A band-labelling program gathers energies that lie within a degeneracy tolerance into one group, then computes the group's characters $\chi(i)$ for the eight symmetry operations $i$ and the check number $w=\frac18\sum_i|\chi(i)|^2$. A group made of complete irreps gives a whole number.

Consider spinless bands of nonmagnetic $Pnma$ at R, $(\tfrac12,\tfrac12,\tfrac12)$. Time reversal joins two inequivalent two-dimensional irreps into each fourfold level, and a tolerance below the numerical splitting cuts that level apart. The figure, calculated from the irrep matrices, shows $w$ for several such fragments. The orthonormal states $u_1,u_2$ belong to irrep 1 and $v_1$ to irrep 2. The angle $\alpha$ stands for the arbitrary basis that the eigensolver happens to return.

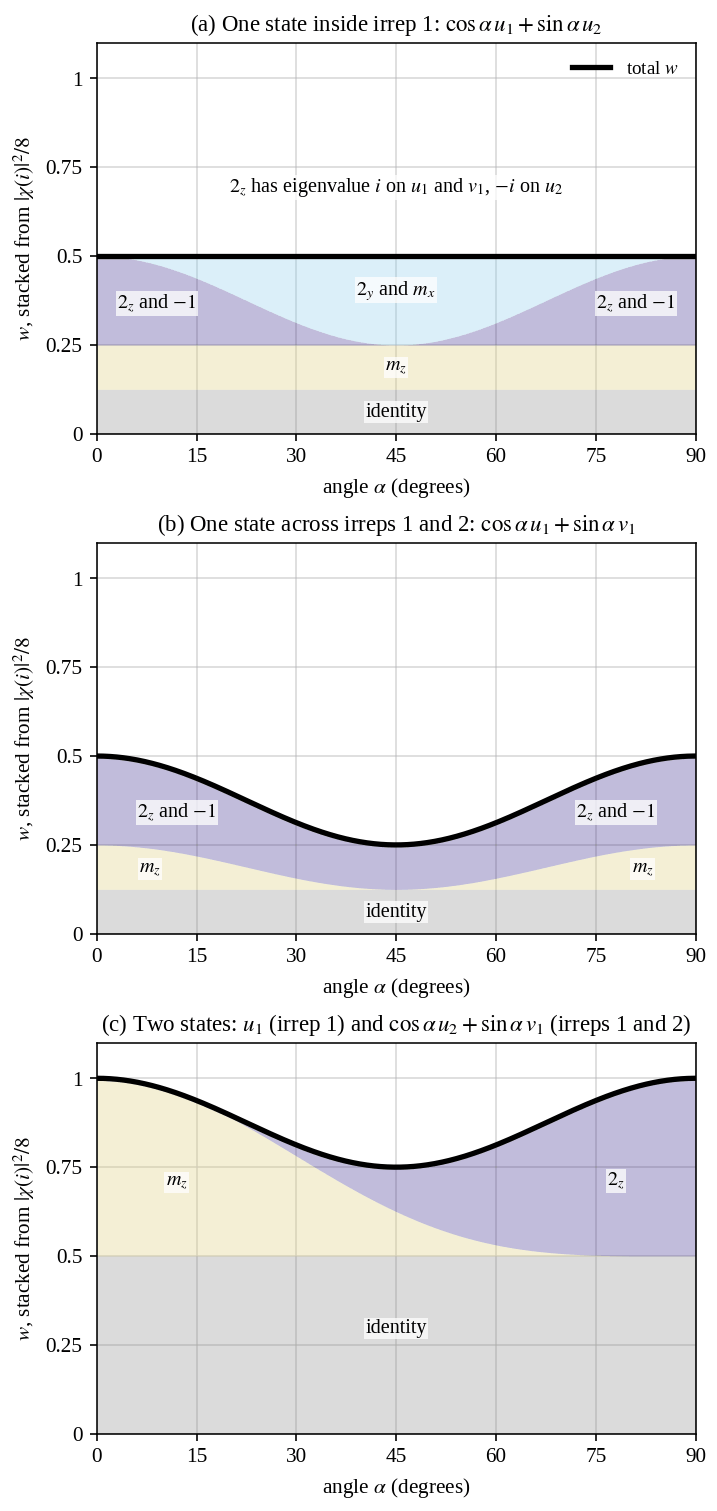

**Exercise**

The program accepts a group if $w$ lies within 0.05 of a whole number.

1. Which fragments in the three panels are accepted, and for which $\alpha$?
2. You add a second test: the multiplicities $m_a=\frac18\sum_i\chi_a(i)^*\chi(i)$ must also lie within 0.05 of whole numbers. The only nonzero irrep characters are $\chi_1=\chi_2=2$ for the identity and $\chi_1=-2i$, $\chi_2=+2i$ for $m_z$ (representative $\{m_z|\tfrac12,0,\tfrac12\}$). Use the band thicknesses in panel (c) to find $m_1$ and $m_2$ at both ends and at the minimum of $w$. What does the new test do to the groups accepted in part 1?
3. The tolerance is now raised until all four states are included. What would the stack look like, and what do the two tests say?

**Solution**

**1.** The black lines in (a) and (b) never come near a whole number, so every single-state fragment shown is rejected. This holds for any single state of the level, since its $w$ always lies between $\tfrac14$ and $\tfrac12$.

In (c), the line must be above 0.95. It falls through that height a little before the 15° gridline and regains it a little after the 75° one. The accepted ranges are therefore about 0–13° and 77–90°. The tighter tolerance, which isolates one state, is always exposed. The looser one, which catches two, can pass, depending on the basis returned.

**2.** Only the identity and $m_z$ enter $m_a$. The identity contributes $2\cdot2/8=\tfrac12$ to each multiplicity.

For $m_z$, the yellow thickness $t$ gives $|\chi(m_z)|=\sqrt{8t}$. The phase follows from the states: $m_z$ acts as $-i$ on irrep 1 and $+i$ on irrep 2, and irrep 1 has at least half the weight throughout panel (c). Hence $\chi(m_z)=-i\sqrt{8t}$ and

$$m_1=\tfrac12+\tfrac14\sqrt{8t},\qquad m_2=\tfrac12-\tfrac14\sqrt{8t}.$$

| Place in (c) | $t$ | $m_1$ | $m_2$ |
|---|---|---|---|
| left end | 0.5 | 1 | 0 |
| minimum | 0.125 | 0.75 | 0.25 |
| right end | 0 | 0.5 | 0.5 |

The accepted ranges now separate. Near 13°, yellow fills almost everything between 0.5 and the black line, so $t\approx0.45$ and $m_1\approx0.97$: the left range survives. Near 77°, yellow has shrunk to almost nothing, and both multiplicities are close to one half: the right range is rejected.

The colours show why $w$ missed this. As $m_z$ loses its contribution, $2_z$ supplies a replacement, and at the right end it restores the full total. But $\chi(2_z)$ vanishes for both complete irreps, so a thick violet band is itself evidence of a cut. Squaring and summing the characters discards the information about which operation contributed.

The surviving left range still contains only half of the physical level. At $\alpha=0$ the group is a complete irrep 1, which passes every test based on unitary symmetry. Its partner under time reversal is missing.

**3.** With all four states, $\chi=4$ for the identity, which contributes $4^2/8=2$. For $m_z$ the two irreps cancel, $-2i+2i=0$, and all other characters vanish. The stack is a single grey block of height 2, whatever basis the eigensolver returns.

Both tests pass, with $m_1=m_2=1$. Here $w=2$ is the correct value for one level, so a program that insists on $w=1$ would wrongly lower the tolerance and cut the level again.